# Total methyl loss for a diffuse reaction profile

## Problem

Hydrogen atoms enter a porous, methyl-bearing low-permittivity film through its surface at $x=0$ and remove methyl groups. Find the number of methyl groups lost per unit film area up to time $t$, when the atom density at the surface is held at $c_0$. Evaluate the result for a model film at 250 °C with an activated rate constant.

## Premises and conventions

1. The film fills the half-space $x\ge 0$, and all quantities depend on depth $x$ and time $t$ alone.
2. $c(x,t)\ge 0$ is the number of hydrogen atoms per volume of pore gas. $n(x,t)$ is the number of methyl groups per volume of film. The atom flux per film cross-section is $-D\,c_x$, with a constant effective diffusivity $D>0$. Subscripts $x$ and $t$ denote partial derivatives.
3. Each reaction consumes one atom and one methyl group, at the rate $k\,n\,c$ per volume of film, with constant $k>0$. Atoms have no other sink.
4. The atoms are quasi-steady: their storage term is omitted from the balance. Hence
$$D\,c_{xx}=k\,n\,c,\qquad n_t=-k\,n\,c. \tag{1}$$
5. The conditions are $c(0,t)=c_0>0$, $c\to 0$ as $x\to\infty$, and $n(x,0)=n_0>0$, with $c_0$ and $n_0$ constant.
6. $c$, $c_x$ and $c_{xx}$ are continuous, so that $x$-derivatives may be taken under a time integral over a finite interval.

The required quantity is
$$M(t)=\int_0^\infty (n_0-n)\,dx .$$

## Solution

### Step 1. Replace the density by the accumulated exposure

Define the exposure
$$\theta(x,t)=\int_0^t c(x,t')\,dt' .$$
Then $\theta_t=c$. At fixed $x$ the second equation of (1) reads $(\ln n)_t=-k\,\theta_t$. Since $\theta=0$ and $n=n_0$ at $t=0$,
$$n=n_0\,e^{-k\theta}. \tag{2}$$
At the surface $c=c_0$ at all times, so $\theta(0,t)=c_0t$.

### Step 2. Integrate the atom balance over time

The two equations of (1) give $D\,c_{xx}=-n_t$. Integration from $0$ to $t$ and use of (2) give
$$D\,\theta_{xx}=n_0-n=n_0\left(1-e^{-k\theta}\right). \tag{3}$$
At each fixed time this is an ordinary differential equation in $x$.

### Step 3. Establish the conditions at great depth

By (1), $c_{xx}\ge 0$, so $c$ is convex in $x$. A convex function that tends to zero at infinity cannot increase anywhere, hence $0\le c\le c_0$. With this bound, dominated convergence allows the limit $x\to\infty$ inside the time integral, and $\theta\to 0$.

By (3), $\theta$ is convex as well, so its slope $\theta_x$ is nondecreasing. A positive slope at any depth, or a negative limiting slope, would make $\theta$ unbounded. Therefore $\theta_x\le 0$ and $\theta_x\to 0$ as $x\to\infty$.

### Step 4. Find the first integral

Multiply (3) by $\theta_x$. Both sides become derivatives with respect to $x$:
$$\frac{\partial}{\partial x}\left[\frac D2\,\theta_x^2\right]
=\frac{\partial}{\partial x}\left[n_0\left(\theta-\frac{1-e^{-k\theta}}{k}\right)\right].$$
The right-hand side is confirmed by differentiating the bracket: its derivative with respect to $\theta$ is $n_0(1-e^{-k\theta})$. Both brackets vanish as $x\to\infty$ by Step 3, so the integration constant is zero:
$$\frac D2\,\theta_x^2=n_0\left(\theta-\frac{1-e^{-k\theta}}{k}\right). \tag{4}$$

### Step 5. Obtain the total loss

Integrate (3) over depth. Since $\theta_x\to0$ at infinity,
$$M=D\int_0^\infty\theta_{xx}\,dx=-D\,\theta_x(0,t).$$
The slope is nonpositive, so the negative root of (4) applies. Setting $\theta(0,t)=c_0t$ gives

$$\boxed{M(t)=\sqrt{2Dn_0\left[c_0t-\frac{1-e^{-kc_0t}}{k}\right]}} \tag{5}$$

The loss has been found without solving for the depth profile.

### Step 6. Construct the profile and verify the solution

Introduce
$$\ell=\sqrt{\frac{D}{kn_0}},\quad \xi=\frac{x}{\ell},\quad \tau=kc_0t,\quad u=k\theta,\quad G(s)=\sqrt{2(s-1+e^{-s})}.$$
Equations (4) and (5) become
$$u_\xi=-G(u),\qquad M=n_0\,\ell\,G(\tau). \tag{6}$$

For $s>0$, the function $s-1+e^{-s}$ starts from zero and has the positive derivative $1-e^{-s}$, so $G(s)>0$. Likewise $s^2/2-(s-1+e^{-s})$ starts from zero and has the positive derivative $s-1+e^{-s}$, so $G(s)<s$.

Separating variables in (6), with $u=\tau$ at $\xi=0$, yields
$$\xi=\int_u^\tau\frac{ds}{G(s)}. \tag{7}$$
Because $1/G(s)>1/s$, the integral diverges as $u\to0$. Thus (7) assigns one value $0<u\le\tau$ to every depth $\xi\ge0$, and $u\to0$ at infinity.

Differentiate (7) with respect to $\tau$ at fixed $\xi$:
$$0=\frac1{G(\tau)}-\frac{u_\tau}{G(u)}.$$
Since $c=\theta_t=c_0u_\tau$, the atom density is
$$c=c_0\,\frac{G(u)}{G(\tau)}. \tag{8}$$

This satisfies every condition of the problem:

- At the surface $u=\tau$, so $c=c_0$. At infinity $u\to0$, so $c\to0$.
- As $t\to0$, the bound $0<u\le\tau$ gives $u\to0$ and $n=n_0e^{-u}\to n_0$.
- Differentiating $n=n_0e^{-u}$ gives $n_t=-n\,kc_0u_\tau=-k\,n\,c$.
- From $G^2/2=s-1+e^{-s}$ follows $G\,G'=1-e^{-s}$. Hence $[G(u)]_\xi=-G'(u)G(u)=-(1-e^{-u})$, and a second differentiation gives $[G(u)]_{\xi\xi}=-e^{-u}u_\xi=e^{-u}G(u)$. Therefore $D\,c_{xx}=(D/\ell^2)e^{-u}c=k\,n\,c$.

The profile therefore solves (1), and (5) is its total loss.

### Step 7. Find the loss beyond a given depth

Integrating (3) from depth $X$ to infinity instead of from the surface gives $-D\,\theta_x(X,t)=n_0\,\ell\,G(u(X,t))$. Division by $M$ and comparison with (8) give
$$\frac{1}{M}\int_X^\infty(n_0-n)\,dx=\frac{G(u(X,t))}{G(\tau)}=\frac{c(X,t)}{c_0}. \tag{9}$$
The share of the loss located beyond a depth equals the relative atom density at that depth.

### Step 8. Bound the loss and find its temperature response

The inequalities $G(\tau)<\tau$ and $G(\tau)^2<2\tau$ turn (6) into two upper bounds for $t>0$:
$$M<c_0t\sqrt{Dkn_0},\qquad M<\sqrt{2Dn_0c_0t}. \tag{10}$$
As $\tau\to0$, $G(\tau)/\tau\to1$ and $M$ approaches the first bound in ratio. As $\tau\to\infty$, $G(\tau)^2/(2\tau)\to1$ and $M$ approaches the second, which does not contain $k$.

Let $k=A\,e^{-E_a/(k_BT)}$, with constant $A$ and $E_a$. Write (5) as $M^2=(2Dn_0/k)(\tau-1+e^{-\tau})$. Logarithmic differentiation at fixed $D$, $n_0$, $c_0$ and $t$ gives
$$S=\frac{\partial\ln M}{\partial\ln k}
=\frac12\left[\frac{\tau(1-e^{-\tau})}{\tau-1+e^{-\tau}}-1\right].$$
Since $k_BT^2\,d\ln k/dT=E_a$, the apparent activation energy of the loss under the same fixed conditions is
$$E_{\mathrm{app}}=k_BT^2\,\frac{\partial\ln M}{\partial T}=S\,E_a. \tag{11}$$
The factor $S$ tends to $1/2$ as $\tau\to0$ and to $0$ as $\tau\to\infty$.

## Numerical illustration: hydrogen atoms at 250 °C

The given temperature is $T$ = 250 + 273.15 = 523.15 K. The exposure time is given as 5 s. The model film has the following assumed parameters:

| Assumed parameter | Value |
|---|---|
| Prefactor $A$ | 4 × 10⁻¹¹ cm³/s |
| Activation energy $E_a$ | 0.3 eV |
| Effective diffusivity $D$ | 10⁻³ cm²/s |
| Initial methyl density $n_0$ | 5 × 10²¹ cm⁻³ |
| Surface atom density $c_0$ | 10¹³ cm⁻³ |
| Film thickness $L$ | 200 nm |

**Rate constant and scales.** The activated expression gives $k$ = 5.15 × 10⁻¹⁴ cm³/s. Hence $\tau=kc_0t$ = 2.58 and $\ell=\sqrt{D/(kn_0)}$ = 19.7 nm.

**Total loss.** Equation (5) gives

$M$ = 1.79 × 10¹⁶ methyl groups per cm².

This equals the methyl content of a fully intact layer of thickness $M/n_0$ = 35.8 nm. The bounds in (10) are 2.54 × 10¹⁶ cm⁻² and 2.24 × 10¹⁶ cm⁻², respectively, and both exceed $M$.

The half-space loss (5) is compared with its two upper bounds (10) as the exposure time varies, at 250 °C and with $D$, $n_0$, $c_0$ and $k$ fixed at their values for the model film. The loss follows the linear bound at short times and approaches the square-root bound at long times. The bounds cross at $\tau=2$, here $t$ = 3.88 s, so the given exposure of 5 s lies in the transition between the two regimes.

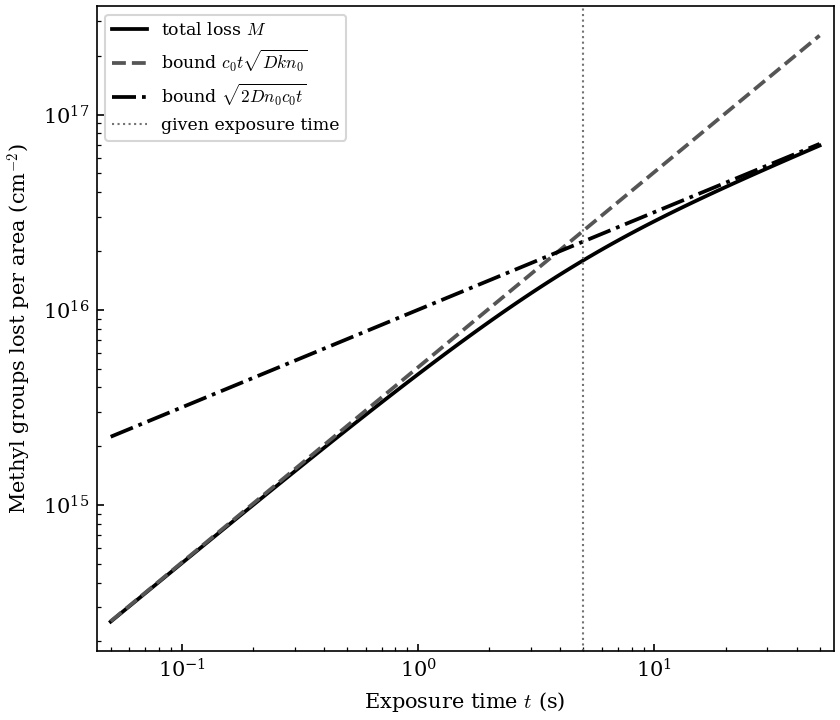

**Profile.** The surface retains the fraction $e^{-\tau}$ = 0.0761 of its methyl groups. Half of the initial density remains where $u=\ln2$, which (7) places at a depth of 32.0 nm. The retained fraction reaches 0.99 at a depth of 118 nm, inside the assumed film thickness. By (9), the share of the half-space loss beyond that depth is 0.552 %. The share beyond $L$ is smaller still, because $G(u)$ decreases with depth.

**Temperature response.** Here $S$ = 0.220, so (11) gives $E_{\mathrm{app}}$ = 0.0661 eV at fixed $D$, $n_0$, $c_0$ and $t$. These values belong to the model film defined by the assumed parameters.